# Thomsen strain pulse: the expansion coefficient in the amplitude

A light pulse heats an Al transducer on sapphire, and the sudden thermal stress launches a strain pulse. This page shows how an incorrect use of the volume expansion coefficient spoils the amplitude, and how to repair it.

## Model and conventions

The depth $z$ is measured from the free Al surface into the film. The strain $\eta=\partial u/\partial z$ and the stress $\sigma_{zz}$ are positive in extension and tension.

- Heating is uniform in the plane, so the lateral strains are zero and $u$ points along $z$.
- Heating is instantaneous at $t=0$, and the temperature profile then stays fixed. The sapphire is not heated.
- The film is linear and elastically isotropic, with bulk modulus $B$, shear modulus $G$, Poisson ratio $\nu$ and density $\rho$.
- A fraction $A$ of the incident fluence $F$ enters the metal and is absorbed with depth constant $\zeta$. With $C$ the heat capacity per volume,

$$\Delta T(z)=\Delta T_0\,e^{-z/\zeta},\qquad \Delta T_0=\frac{AF}{\zeta C}.$$

The symbol $\beta$ means the **linear** expansion coefficient. The volume coefficient of the isotropic film is $3\beta$. The longitudinal modulus is $M=B+\tfrac43G$, and the sound velocity is $v=\sqrt{M/\rho}$.

The film has thickness $d$. Signals from the sapphire boundary travel through it at $v$, so a half-space calculation holds at depth $z$ as long as $z+vt<d$.

### Input values

The compiled elastic constants of Al (Blaschke) are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The model film takes its isotropic moduli from their Voigt average:

$$B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{3B-2G}{2(3B+G)}.$$

This gives $B=$ 75.9 GPa, $G=$ 26.3 GPa and $\nu=$ 0.345. The compiled linear expansion coefficient (Kaye and Laby Online) is $\beta=$ 23.1 ppm/K.

The fluence is $F=$ 10 J/m². The other parameters are assumed: $A=$ 0.1, $\zeta=$ 20 nm, $C=$ 2.4 J/(cm³ K), $\rho=$ 2700 kg/m³ and $d=$ 200 nm. They give $\Delta T_0=$ 20.8 K.

## Wrong attempt: do not use

> **This attempt is wrong. Its amplitude is incorrect.**
>
> 1. The film cannot expand sideways, so the whole volume expansion must appear along $z$. The stress-free strain is therefore $3\beta\Delta T$.
> 2. The stress is the longitudinal modulus times the departure from that strain:
> $$\sigma_{zz}=M(\eta-3\beta\Delta T).$$
> 3. Solving the wave equation with a free surface gives
> $$\eta=\eta_w\left[e^{-z/\zeta}\left(1-\tfrac12e^{-vt/\zeta}\right)-\tfrac12e^{-|z-vt|/\zeta}\,\mathrm{sgn}(z-vt)\right],$$
> $$\eta_w=\frac{3\beta AF}{\zeta C}.$$
> 4. The amplitude is $\eta_w=$ 0.00144.

## The symptom

Set $z=0$ in the attempt's result. For $t>0$ the two terms in $e^{-vt/\zeta}$ cancel, and the surface strain is $\eta_w=3\beta\Delta T_0$.

Now find the surface stress from Hooke's law. It acts on the elastic strains, which are the total strains minus the free thermal strain $\beta\Delta T_0$ in each direction:

$$e_{xx}=e_{yy}=-\beta\Delta T_0,\qquad e_{zz}=3\beta\Delta T_0-\beta\Delta T_0=2\beta\Delta T_0.$$

Their sum is zero, so the bulk modulus contributes nothing. The shear modulus leaves

$$\sigma_{zz}(0,t)=2G\,e_{zz}=4G\beta\Delta T_0.$$

In the model film this is 50.6 MPa. A free surface carries no normal stress, so the attempt contradicts its own boundary condition.

## The faulty line

The fault enters in step 1 and becomes an equation in step 2. Blocking the lateral expansion produces lateral compressive stress, but it does not force the volume change to equal $3\beta\Delta T$. The thermal term in $\sigma_{zz}$ must carry the factor $B$, whereas step 2 gives it the larger factor $M$. The two agree when $G=0$.

## Mended derivation

**Stress.** With total strains $(0,0,\eta)$, the elastic strains are $e_{xx}=e_{yy}=-\beta\Delta T$ and $e_{zz}=\eta-\beta\Delta T$. Isotropic Hooke's law gives

$$\sigma_{zz}=\left(B-\tfrac23G\right)(\eta-3\beta\Delta T)+2G(\eta-\beta\Delta T)=M\eta-3B\beta\Delta T.$$

Zero normal stress therefore requires $\eta=(3B/M)\beta\Delta T$. Inserting

$$3B=\frac{2G(1+\nu)}{1-2\nu},\qquad M=\frac{2G(1-\nu)}{1-2\nu}$$

gives

$$\frac{3B}{M}=\frac{1+\nu}{1-\nu},\qquad \boxed{\eta_0=\frac{AF\beta}{\zeta C}\,\frac{1+\nu}{1-\nu}}$$

and the stress becomes $\sigma_{zz}=M(\eta-\eta_0e^{-z/\zeta})$.

**Wave problem.** Define $s=\sigma_{zz}/M=\eta-\eta_0e^{-z/\zeta}$. Differentiating $\rho\,\partial_t^2u=\partial_z\sigma_{zz}$ with respect to $z$, and using the fixed temperature profile, gives

$$\partial_t^2s=v^2\partial_z^2s.$$

The film starts unstrained and at rest, so $s(z,0)=-\eta_0e^{-z/\zeta}$ and $\partial_ts(z,0)=0$. The free surface requires $s(0,t)=0$.

Extending the initial profile to negative $z$ as an odd function satisfies the surface condition. D'Alembert's solution is then

$$s=-\frac{\eta_0}{2}\left[e^{-(z+vt)/\zeta}+\mathrm{sgn}(z-vt)\,e^{-|z-vt|/\zeta}\right].$$

Adding the thermal strain gives

$$\boxed{\eta=\eta_0\left[e^{-z/\zeta}\left(1-\tfrac12e^{-vt/\zeta}\right)-\tfrac12e^{-|z-vt|/\zeta}\,\mathrm{sgn}(z-vt)\right]}$$

**Travelling part.** The last term moves into the film. Its leading half is compressive and its trailing half tensile. As an odd function of $z-vt$, it has zero area when taken over its full length. The strain jumps by $\eta_0$ across the front.

At fixed depth, let $\tau=t-z/v$. The pulse is $\tfrac12\eta_0\,\mathrm{sgn}(\tau)e^{-v|\tau|/\zeta}$. With the transform $\int p(\tau)e^{-i\omega\tau}d\tau$, its spectral magnitude is

$$|P(\omega)|=\eta_0\,\frac{\omega}{\omega^2+(v/\zeta)^2},$$

which peaks at $\omega=v/\zeta$. For the model film, $v=$ 6410 m/s and the peak frequency $v/(2\pi\zeta)$ is 51.0 GHz.

## Size of the error

The correct amplitude is $\eta_0=$ 9.88 × 10⁻⁴, against the attempt's 0.00144. The ratio is

$$\frac{\eta_w}{\eta_0}=\frac{3(1-\nu)}{1+\nu}=1+\frac{4G}{3B},$$

or 1.46 for the Al film. The attempt is too large by 46.2 percent. This ratio contains none of the assumed parameters.

Step 1 of the wrong attempt, which takes the stress-free strain as $3\beta\Delta T$, is compared here with the mended derivation through the strain profiles at $t=$ 10 ps, for $F=$ 10 J/m², $A=$ 0.1 and $\zeta=$ 20 nm. Both profiles have their front at the same depth, $vt=$ 64.1 nm, and the same shape. The attempt only stretches the strain scale, at the surface as well as in the travelling pulse.

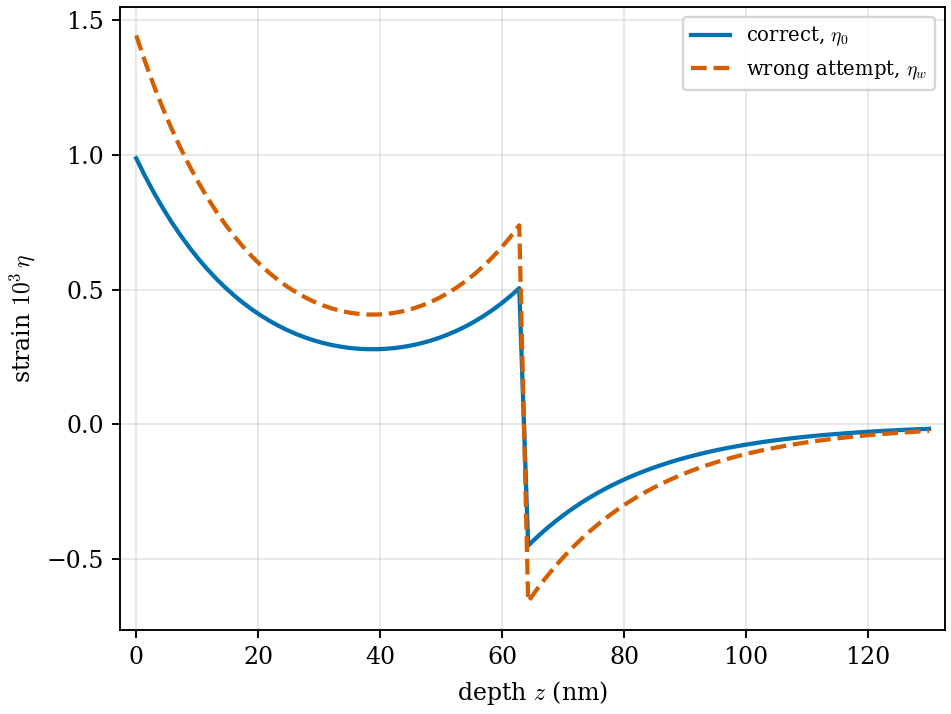

The same comparison covers related slips:

| Coefficient multiplying $\Delta T_0$ | Amplitude | Amplitude / correct |
|---|---:|---:|
| $\beta(1+\nu)/(1-\nu)$, correct | 9.88 × 10⁻⁴ | 1 |
| $3\beta$, the attempt above | 0.00144 | 1.46 |
| $\beta$, elastic factor omitted | 4.81 × 10⁻⁴ | 0.487 |
| $3\beta(1+\nu)/(1-\nu)$, volume coefficient inserted | 0.00296 | 3 |

The equations are linear and the sapphire contains no heat source. An echo from the Al/sapphire boundary therefore inherits the same amplitude ratio.

Timing cannot expose the slip, because $v$ does not contain $\beta$. Both versions put the front at the sapphire after $d/v=$ 31.2 ps, and both give the same peak frequency.

The error also passes into an inferred fluence. If $AF$ is calculated from a known strain jump at the front, the attempt's coefficient returns 0.684 times the correct value.

**Check before using an amplitude:** insert the surface strain into Hooke's law with $\beta\Delta T$ subtracted in all three directions. The normal stress must vanish.